Minimum-error discrimination of symmetric states

Conventions

A system with a finite-dimensional Hilbert space is prepared, with known prior probability pⱼ, in one of M known states ρⱼ, j = 0, …, M − 1. One copy is measured, and every outcome has to name a state. The measurement is a positive operator-valued measure (POVM): a set of operators Πⱼ ≥ 0 with Σⱼ Πⱼ = I, where I is the identity. Outcome l stands for the guess ρₗ and occurs in the state ρⱼ with probability Tr(ρⱼΠₗ). For Hermitian operators, B ≥ C means ⟨v|(B − C)|v⟩ ≥ 0 for every vector |v⟩. With Wⱼ = pⱼρⱼ, define

Γ = Σⱼ WⱼΠⱼ,   P = Σⱼ Tr(WⱼΠⱼ) = Tr Γ.   (1)

P is the success probability and 1 − P the error probability. A POVM is called optimal if it maximises P. An optimal POVM exists, because the POVMs with M outcomes form a compact set on which P is continuous.

Problem 1. An upper bound

Let Y be Hermitian with Y ≥ Wⱼ for all j. Show that every POVM has P ≤ Tr Y, and find the condition for equality. Deduce a sufficient condition for optimality.

Solution. For B ≥ 0 and C ≥ 0, the trace Tr(BC) is the squared Hilbert–Schmidt norm of √B √C. It is therefore non-negative, and it vanishes if and only if BC = 0. Completeness of the POVM gives

Tr Y − P = Σⱼ Tr[(Y − Wⱼ)Πⱼ] ≥ 0,   (2)

since each term is such a trace. Equality holds if and only if

(Y − Wⱼ)Πⱼ = 0 for all j.   (3)

Now suppose that the operator Γ of some POVM satisfies

Γ = Γ†   and   Γ ≥ pⱼρⱼ for all j.   (4)

Taking Y = Γ bounds the success probability of every POVM by Tr Γ. By (1) the given POVM attains this bound, so it is optimal.

Problem 2. The converse

Show that every optimal POVM satisfies (4). To do so, choose an index m and a unit vector |v⟩, put Q = |v⟩⟨v|, and consider, for 0 < ε < 1,

Πⱼ′ = (I − εQ)Πⱼ(I − εQ) + ε(2 − ε)δⱼₘQ.   (5)

Solution. Each Πⱼ′ is a sum of positive semidefinite operators. Since Q² = Q, we have (I − εQ)² = I − ε(2 − ε)Q, so the Πⱼ′ sum to I and form a POVM. Insert (5) in (1) and use

Σⱼ Tr(WⱼΠⱼQ) = ⟨v|Γ|v⟩,   Σⱼ Tr(WⱼQΠⱼ) = ⟨v|Γ†|v⟩.

With the Hermitian operator Y = (Γ + Γ†)/2, the success probability changes by

P′ − P = −2ε⟨v|(Y − Wₘ)|v⟩ + O(ε²).   (6)

If the expectation value were negative, a small enough ε would raise P, contradicting optimality. As m and |v⟩ are arbitrary, Y ≥ Wₘ for all m.

It remains to show that Γ = Y. Because Tr Γ = P is real, Tr Y = P, so equality holds in (2) and (3) follows. Summing (3) over j gives Y − Γ = 0.

A POVM therefore minimises the error if and only if it satisfies (4), and the maximal success probability is then Tr Γ. These are the Holevo–Yuen–Kennedy–Lax conditions. They hold for pure or mixed states with arbitrary priors.

Problem 3. The spectrum of a symmetric set

From here on take equal priors pⱼ = 1/M and pure states ρⱼ = |ψⱼ⟩⟨ψⱼ| that are cyclically symmetric:

|ψⱼ⟩ = U^j |ψ₀⟩,   U unitary,   U^M = I,

with |ψ₀⟩ normalised. Diagonalise the Gram matrix Gⱼₗ = ⟨ψⱼ|ψₗ⟩ and the operator S = Σⱼ |ψⱼ⟩⟨ψⱼ|.

Solution. Put ω = exp(2πi/M). The eigenvalues of U lie among the numbers ω^k, k = 0, …, M − 1. Write the component of |ψ₀⟩ in the eigenspace of ω^k as cₖ|eₖ⟩, with cₖ ≥ 0 and |eₖ⟩ a unit vector. Let Σ′ denote a sum over the r indices with cₖ > 0. The corresponding |eₖ⟩ are orthonormal, because they belong to different eigenvalues of a unitary operator. Then

|ψⱼ⟩ = Σ′ₖ cₖ ω^(jk) |eₖ⟩,   Gⱼₗ = Σₖ cₖ² ω^((l−j)k).   (7)

For k and n between 0 and M − 1, the geometric series gives Σₗ ω^(l(k−n)) = Mδₖₙ. Hence

Σₗ Gⱼₗ ω^(−lk) = Mcₖ² ω^(−jk),

so the Gram eigenvalues are

λₖ = Mcₖ²,   Σₖ λₖ = M.   (8)

The same geometric series removes the off-diagonal terms of S:

S = Σ′ₖ λₖ |eₖ⟩⟨eₖ|.   (9)

The range of S is the span of the states, which thus has dimension r.

Problem 4. The square-root measurement

Define |μⱼ⟩ = S^(−1/2)|ψⱼ⟩ and Πⱼ = |μⱼ⟩⟨μⱼ|, with powers of S taken on the span of the states. Show that this defines a POVM, and find its success probability.

Solution. The Πⱼ are positive semidefinite, and on the span

Σⱼ Πⱼ = S^(−1/2) S S^(−1/2) = I.

If the span is a proper subspace, add the projector onto its orthogonal complement to Π₀. Every Wⱼ annihilates that projector, so neither Γ nor P changes.

Equations (7) to (9) give

|μⱼ⟩ = (1/√M) Σ′ₖ ω^(jk) |eₖ⟩.

The amplitude for a correct guess is then real, positive and independent of j:

a = ⟨μⱼ|ψⱼ⟩ = ⟨ψⱼ|S^(−1/2)|ψⱼ⟩ = (1/M) Σₖ √λₖ.   (10)

Each state is identified with probability a², so

P = (Σₖ √λₖ)²/M².   (11)

Problem 5. Optimality

Prove that (11) is the largest success probability of any POVM for these states. Bound it in terms of r, and evaluate it for two states with real overlap s.

Solution. Equations (1) and (10) give

Γ = (a/M) Σⱼ |ψⱼ⟩⟨μⱼ| = (a/M) S S^(−1/2) = (a/M) S^(1/2),   (12)

which is Hermitian. For |v⟩ in the span, apply the Cauchy–Schwarz inequality to S^(−1/4)|ψⱼ⟩ and S^(1/4)|v⟩:

|⟨ψⱼ|v⟩|² ≤ ⟨ψⱼ|S^(−1/2)|ψⱼ⟩ ⟨v|S^(1/2)|v⟩ = a⟨v|S^(1/2)|v⟩.

Division by M turns this into ⟨v|Wⱼ|v⟩ ≤ ⟨v|Γ|v⟩. Both Γ and Wⱼ vanish on the orthogonal complement of the span, so Γ ≥ Wⱼ on the whole space. Conditions (4) hold, and the square-root measurement is optimal for equiprobable, cyclically symmetric pure states.

Applied to the r non-zero eigenvalues, the Cauchy–Schwarz inequality gives (Σₖ √λₖ)² ≤ rΣₖ λₖ = rM. Hence P ≤ r/M, with equality if and only if those eigenvalues are equal.

Two unit vectors with real overlap s are exchanged by a reflection U, for which U² = I. Their Gram eigenvalues are 1 ± s, and (11) becomes P = [1 + √(1 − s²)]/2.

Problem 6. Equally spaced linear polarisations

The polarisation space of a single photon in a given mode has the orthonormal basis |H⟩, |V⟩. Linear polarisation at the angle θ is the state

|θ⟩ = cos θ |H⟩ + sin θ |V⟩.

Take the photon to be detected without loss. Find an optimal measurement for M ≥ 2 equiprobable polarisations at θⱼ = jπ/M, and evaluate P for the trine, M = 3.

Solution. The rotation R defined by R|θ⟩ = |θ + π/M⟩ steps through the states, but R^M = −I. The operator U = exp(iπ/M) R satisfies U^M = I and generates |ψⱼ⟩ = exp(iθⱼ)|θⱼ⟩ from |ψ₀⟩ = |H⟩. These phases leave the ρⱼ unchanged, so Problems 3 to 5 apply.

The eigenvectors of U are the circular polarisations

|e₀⟩ = (|H⟩ + i|V⟩)/√2,   |e₁⟩ = (|H⟩ − i|V⟩)/√2,

with eigenvalues 1 and ω. Since |H⟩ = (|e₀⟩ + |e₁⟩)/√2, equation (8) gives λ₀ = λ₁ = M/2, and the other eigenvalues vanish. Thus S = (M/2)I and a = √(2/M), so that

Πⱼ = (2/M)|θⱼ⟩⟨θⱼ|,   Γ = I/M,   P = 2/M.   (13)

The bound r/M is attained. For the trine the Gram eigenvalues are 3/2, 3/2 and 0, and P = 2/3 ≈ 0.667.

Problem 7. The four BB84 states

A single photon is prepared with equal probabilities in the polarisations H, D, V and A, at the angles 0, π/4, π/2 and 3π/4, labelled j = 0, 1, 2, 3. The receiver is not told whether the basis was H/V or D/A. Find the maximal success probability, verify (4) directly, and determine all optimal POVMs.

Solution. This is Problem 6 with M = 4. By (7) the Gram matrix is circulant, with first row 1, (1 + i)/2, 0, (1 − i)/2. Its eigenvalues are 2, 2, 0, 0, and (11) gives

P = (√2 + √2)²/4² = 0.50.

The square-root measurement is Πⱼ = ρⱼ/2. For the state j it gives the outcome l with probability (1/2)cos²[(l − j)π/4]. This is 1/2 for the correct state, 1/4 for each state of the other basis, and 0 for the orthogonal state.

With indices taken modulo 4, orthogonal partners satisfy ρⱼ + ρⱼ₊₂ = I. Therefore

Γ = (1/8) Σⱼ ρⱼ = I/4,   Γ − Wⱼ = ρⱼ₊₂/4 ≥ 0,

which verifies (4).

By (3) with Y = I/4, a POVM is optimal if and only if ρⱼ₊₂Πⱼ = 0 for all j. In two dimensions this means Πⱼ = qⱼρⱼ with qⱼ ≥ 0. Introduce the Pauli operators

Z = |H⟩⟨H| − |V⟩⟨V|,   X = |H⟩⟨V| + |V⟩⟨H|,

in terms of which

|θ⟩⟨θ| = (I + Z cos 2θ + X sin 2θ)/2.   (14)

Completeness then reads

(Σⱼ qⱼ)I + (q₀ − q₂)Z + (q₁ − q₃)X = 2I.

As I, Z and X are linearly independent, the optimal POVMs are given by

q₀ = q₂ = q,   q₁ = q₃ = 1 − q,   0 ≤ q ≤ 1.   (15)

Each is realised by analysing the photon in the H/V basis with probability q, in the D/A basis otherwise, and reporting the polarisation found. The square-root measurement is the member q = 1/2.

Problem 8. The BB84 bit

In Problem 7 let H and D encode the bit value 0, and V and A the value 1. Find the maximal probability of guessing the bit. Compare it with that obtained by using a POVM (15) and reporting the bit of the state it names.

Solution. The two hypotheses are now the mixed states (ρ₀ + ρ₁)/2 and (ρ₂ + ρ₃)/2, each with prior 1/2, so we return to the general conditions (4). Label them + and −, and put N = (Z + X)/√2. Since Z² = X² = I and ZX + XZ = 0, we have N² = I. Equation (14) gives

W₊ = I/4 + N/(4√2),   W₋ = I/4 − N/(4√2).

Try the projectors Π₊ = (I + N)/2 and Π₋ = (I − N)/2. They give

Γ = (1 + 1/√2)I/4,

Γ − W₊ = Π₋/(2√2) ≥ 0,   Γ − W₋ = Π₊/(2√2) ≥ 0.

Conditions (4) hold, so the maximal probability is

P = Tr Γ = (1 + 1/√2)/2 ≈ 0.854.

By (14), this measurement is a linear-polarisation analyser with its axes at π/8 and 5π/8.

A POVM (15) uses the basis of the preparation with average probability q/2 + (1 − q)/2 = 1/2, and it then returns the bit with certainty. In the other basis it returns the correct bit with probability 1/2. Its success probability for the bit is thus 3/4 for every q. The measurements that best identify the BB84 state therefore give a bit error of 1/4, whereas the analyser at π/8 attains the smaller, minimal value 0.146.

How does the chance of reading the bit depend on the orientation of an analyser that reports 0 for the polarisation θ and 1 for θ + π/2? The plot shows the probability of the correct bit, cos²θ for a photon prepared in the H/V basis and cos²(θ − π/4) for one prepared in the D/A basis, together with their average for equal priors. The average equals 3/4, the value for the POVMs (15), when the analyser is aligned with either basis, and it peaks at 0.854 midway between them, at θ = π/8, where both bases are read equally well.

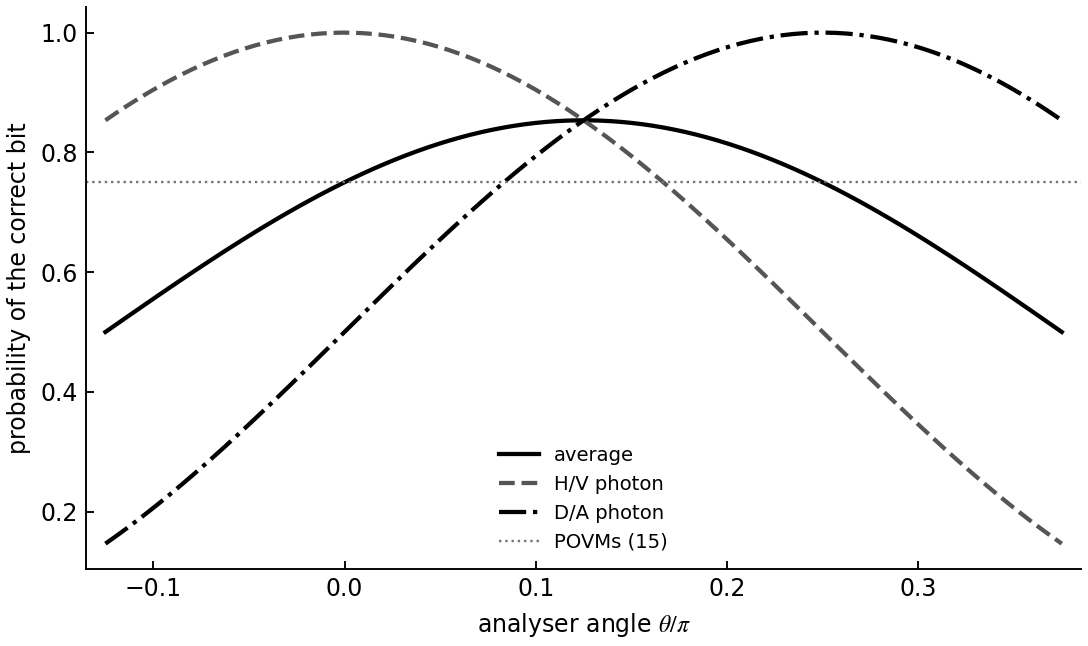

